TEMPERATURE OF MINIMUM SILICON CONTENT OF THE GAS
Margin comments, with an inverse problem

The statement under comment. Solid silicon is in equilibrium with an ideal gas of H₂, HCl and silicon species i, each formed by

Si(s) + nᵢ HCl = SiHₘClₙ + ½(nᵢ − mᵢ) H₂,

where SiHₘClₙ has m = mᵢ and n = nᵢ. The enthalpy of this reaction per mole of species i is Hᵢ, positive when heat is absorbed. Hydrogen is in excess, so its pressure is held fixed, and the total chlorine pressure p(HCl) + Σ nᵢpᵢ is fixed too. Where the silicon content S = Σ pᵢ passes through a minimum in temperature,

Σ pᵢHᵢ = (Σ nᵢpᵢ)(Σ nᵢpᵢHᵢ) / (p(HCl) + Σ nᵢ²pᵢ).

In a gas whose only silicon species are exothermic SiHCl₃ and endothermic SiCl₂, the minimum marks the change from control by the first to control by the second.

1. On "fixed total chlorine pressure"

Chlorine is counted in atoms: a molecule with n chlorine atoms contributes n times its partial pressure. Write h for the HCl pressure, q for the H₂ pressure and C for the total chlorine pressure. In the setting used below, q is set equal to the reactor pressure of 50 Torr, and the hydrogen atoms are counted as 2q. With Cl/H = 0.01 this convention gives

C = 2 (Cl/H) q = 1 Torr.

2. On the right-hand side: the chlorine balance puts it there

Let a prime denote d/dT and put W = RT². The law of mass action makes pᵢ proportional to Kᵢhⁿ with n = nᵢ, since q is fixed. The van 't Hoff equation then gives

W pᵢ′ = pᵢ(Hᵢ + nᵢy), with y = W h′/h.

The fixed chlorine pressure requires h′ + Σ nᵢpᵢ′ = 0. Multiplied by W, this reads

hy + Σ nᵢpᵢ(Hᵢ + nᵢy) = 0, so y = −Σ nᵢpᵢHᵢ / (h + Σ nᵢ²pᵢ).

The silicon content changes as W S′ = Σ pᵢHᵢ + y Σ nᵢpᵢ. Setting S′ = 0 and inserting y gives the stated condition. It is a condition for a stationary point; comment 6 shows that such a point is a minimum in the two-species model gas of comment 3 when H_A < 0 < H_B.

3. The condition read backwards: a problem

Take a model gas with two silicon species, SiHCl₃ at pressure a and SiCl₂ at pressure b. Their reactions are

Si + 3 HCl = SiHCl₃ + H₂, with enthalpy H_A and constant K_A = aq/h³,
Si + 2 HCl = SiCl₂ + H₂, with enthalpy H_B and constant K_B = bq/h².

The enthalpies are taken as independent of temperature. A temperature sweep at Cl/H = 0.01 and 50 Torr yields the following readings, which were made for this exercise and rounded as data are:

temperature of least silicon content: 1250 ± 5 K
SiHCl₃ pressure there: a = 4.00 ± 0.05 mTorr
SiCl₂ pressure there: b = 40.0 ± 0.3 mTorr
rate at which the SiHCl₃ pressure falls there: s = −a′ = 0.067 ± 0.002 mTorr/K

The pressures and the rate are read at the stated temperature. The ± on the temperature is the doubt whether the minimum lies at that reading; the thermometer itself is taken as free of error, and so is C. All ± values are independent standard errors. Find H_A, H_B, K_A and K_B, with their errors.

4. On how one slope can yield two enthalpies

At the minimum a′ + b′ = 0, so b′ = s. The chlorine balance h′ = −3a′ − 2b′ then gives h′ = 3s − 2s = s. Each SiHCl₃ molecule that disappears is replaced by one SiCl₂ and one HCl. All three slopes are known from one reading.

The van 't Hoff relations of comment 2, solved for the enthalpies, are

H_A = W(a′/a − 3h′/h),
H_B = W(b′/b − 2h′/h).

With the slopes inserted they become

H_A = −Ws(1/a + 3/h),
H_B = Ws(1/b − 2/h).

The HCl pressure needs no reading of its own:

h = C − 3a − 2b = 908 mTorr.

The readings therefore give

H_A = −220 kJ/mol,
H_B = 19.8 kJ/mol,
K_A = 0.267 Torr⁻¹,
K_B = 2.43.

The two constants hold at 1250 K. The ratio H_B/H_A = −0.0900 does not contain s: the minimum fixes the ratio of the enthalpies, and the slope fixes their scale.

5. On the tempting shortcut Σ pᵢHᵢ = 0

If the HCl pressure were held fixed instead of the chlorine total, y would vanish and the minimum would lie where aH_A + bH_B = 0. With the chlorine total fixed, the formulas of comment 4 give at the minimum

aH_A + bH_B = −Ws(3a + 2b)/h,

which is negative. In the model gas with the inferred parameters, the sum reaches zero 5.7 K above the minimum.

The direction of this shift follows from comment 2. Where aH_A = −bH_B, the sum 3aH_A + 2bH_B equals aH_A. For H_A < 0 this makes y positive, hence S′ positive: the silicon content is already rising.

6. On "minimum": the curvature

A stationary point could be a maximum. To decide, use the variable x = −1/(RT), for which d/dx = W d/dT. Put w_A = H_A + 3y and w_B = H_B + 2y. A second differentiation gives

d²a/dx² = a(w_A² + 3 dy/dx),
d²b/dx² = b(w_B² + 2 dy/dx),
d²h/dx² = h(y² + dy/dx).

At the stationary point aw_A = −Ws, bw_B = Ws and hy = Ws. With N = 3a + 2b and D = h + 9a + 4b, the twice differentiated chlorine balance yields

dy/dx = −W²s²(1/h + 3/a + 2/b)/D.

Adding the second derivatives of a and b, and dividing by W², gives the curvature in temperature. The division is allowed because S′ = 0 there:

S″ = s²[1/a + 1/b − (N/D)(1/h + 3/a + 2/b)].

Since D − 3N = h − 2b and D − 2N = h + 3a, this is the same as

S″ = (s²/D)[(h − 2b)/a + (h + 3a)/b − (3a + 2b)/h].

Let H_A < 0 < H_B. The first formula for the enthalpies in comment 4 then requires s > 0, and the second requires h > 2b. The first term in the bracket is positive. The second exceeds 2 + 3a/b, while the third subtracts less than 1 + 3a/(2b). So S″ > 0, and each stationary point is a minimum. Two minima of a smooth curve would have a maximum between them, so there is at most one.

The readings give S″ = 9.35 × 10⁻⁴ mTorr/K².

7. On "marks the change of control"

The change concerns slopes, not amounts. At the minimum a′ = −b′, yet the readings there have b/a = 10.

Keep H_A < 0 < H_B. Suppose S falls with temperature while a does not. Then y ≥ −H_A/3 > 0, so b′ > 0 and S would rise, a contradiction. Hence SiHCl₃ decreases wherever S falls. Suppose next that S rises while b does not. Then y ≤ −H_B/2 < 0, so a′ < 0 and S would fall, again a contradiction. Hence SiCl₂ increases wherever S rises. In this sense the exothermic species governs the falling branch and the endothermic species the rising one.

Below the minimum the SiHCl₃ curve falls more steeply than the SiCl₂ curve rises, and above it the rise is the steeper. The curves are computed for the model gas with the inferred enthalpies and constants, at Cl/H = 0.01 and q = 50 Torr. To make all three meet at the minimum, a is shifted up by 40.0 mTorr and b by 4.00 mTorr, while S is drawn unshifted.

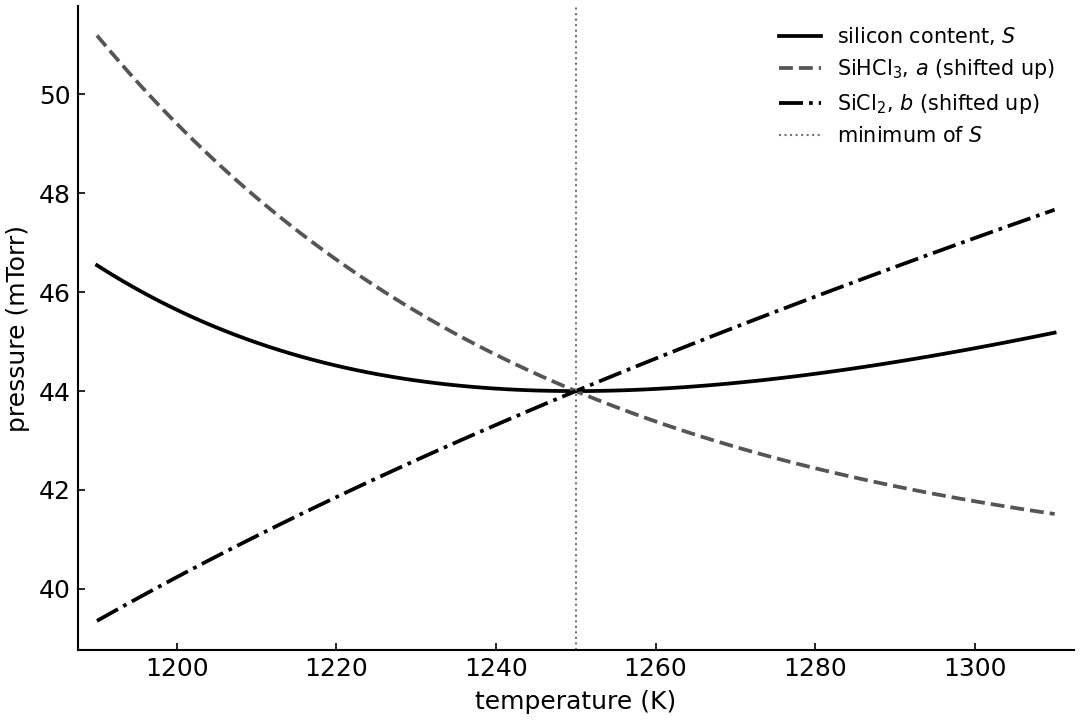

8. On the error in the place of the minimum

The temperature doubt enters through the assumption S′ = 0. Let the true minimum lie δ above the reading. To first order, the slope at the reading is then σ = −S″δ instead of zero. The measured a′ = −s stays, but b′ = s + σ and h′ = s − 2σ. The general formulas of comment 4 become

H_A = W[−s/a − 3(s − 2σ)/h],
H_B = W[(s + σ)/b − 2(s − 2σ)/h].

The derivatives with respect to σ are therefore

∂H_A/∂σ = 6W/h,
∂H_B/∂σ = W(1/b + 4/h).

A standard error of 5 K in δ gives σ a standard error of 0.0047 mTorr/K.

9. On the errors in pressures and slope

Since h = C − 3a − 2b, an error in a or b also changes h. Differentiation at σ = 0 gives

∂H_A/∂s = −W(1/a + 3/h)
∂H_A/∂a = Ws(1/a² − 9/h²)
∂H_A/∂b = −6Ws/h²

∂H_B/∂s = W(1/b − 2/h)
∂H_B/∂a = −6Ws/h²
∂H_B/∂b = −Ws(1/b² + 4/h²)

Each derivative times its standard error is one contribution. In kJ/mol, their magnitudes are:

from s: 6.6 in H_A, 0.59 in H_B
from a: 2.7 in H_A, 3.2 × 10⁻⁴ in H_B
from b: 0.0019 in H_A, 0.16 in H_B
from δ: 0.40 in H_A, 1.8 in H_B

The slope dominates the error of H_A, and the place of the minimum dominates that of H_B. Independent contributions add in squares.

The equilibrium constants depend on a and b alone, for fixed C and q:

δK_A/K_A = (1/a + 9/h)δa + (6/h)δb,
δK_B/K_B = (6/h)δa + (1/b + 4/h)δb.

Here δa and δb are the errors of the two pressures. The constants belong to the temperature of the reading, so the doubt about the minimum does not enter them.

10. The answer, and its return to the data

H_A = −220 ± 7.1 kJ/mol
H_B = 19.8 ± 1.9 kJ/mol
K_A = 0.267 ± 0.0035 Torr⁻¹
K_B = 2.43 ± 0.021

These are parameters of the model gas. H_B is positive by more than its standard error.

The two enthalpies share their sources of error. The sum of the products of their signed contributions is their covariance; divided by both standard errors, it gives a correlation coefficient of −0.24. To first order in the errors, a quantity f computed from the two enthalpies alone therefore has the variance

f_A²u_A² + f_B²u_B² + 2f_A f_B ρ u_A u_B,

with f_A and f_B the derivatives of f, u_A and u_B the standard errors, and ρ the correlation coefficient.

To return to the data, insert the inferred constants into the chlorine balance at each temperature,

h + 3K_A h³/q + 2K_B h²/q = C,

with K_A and K_B carried from the reading temperature by the van 't Hoff equation. The left side increases with h, so there is one positive solution. The silicon content computed from it is least at 1250.0 K, the temperature from which the inference began.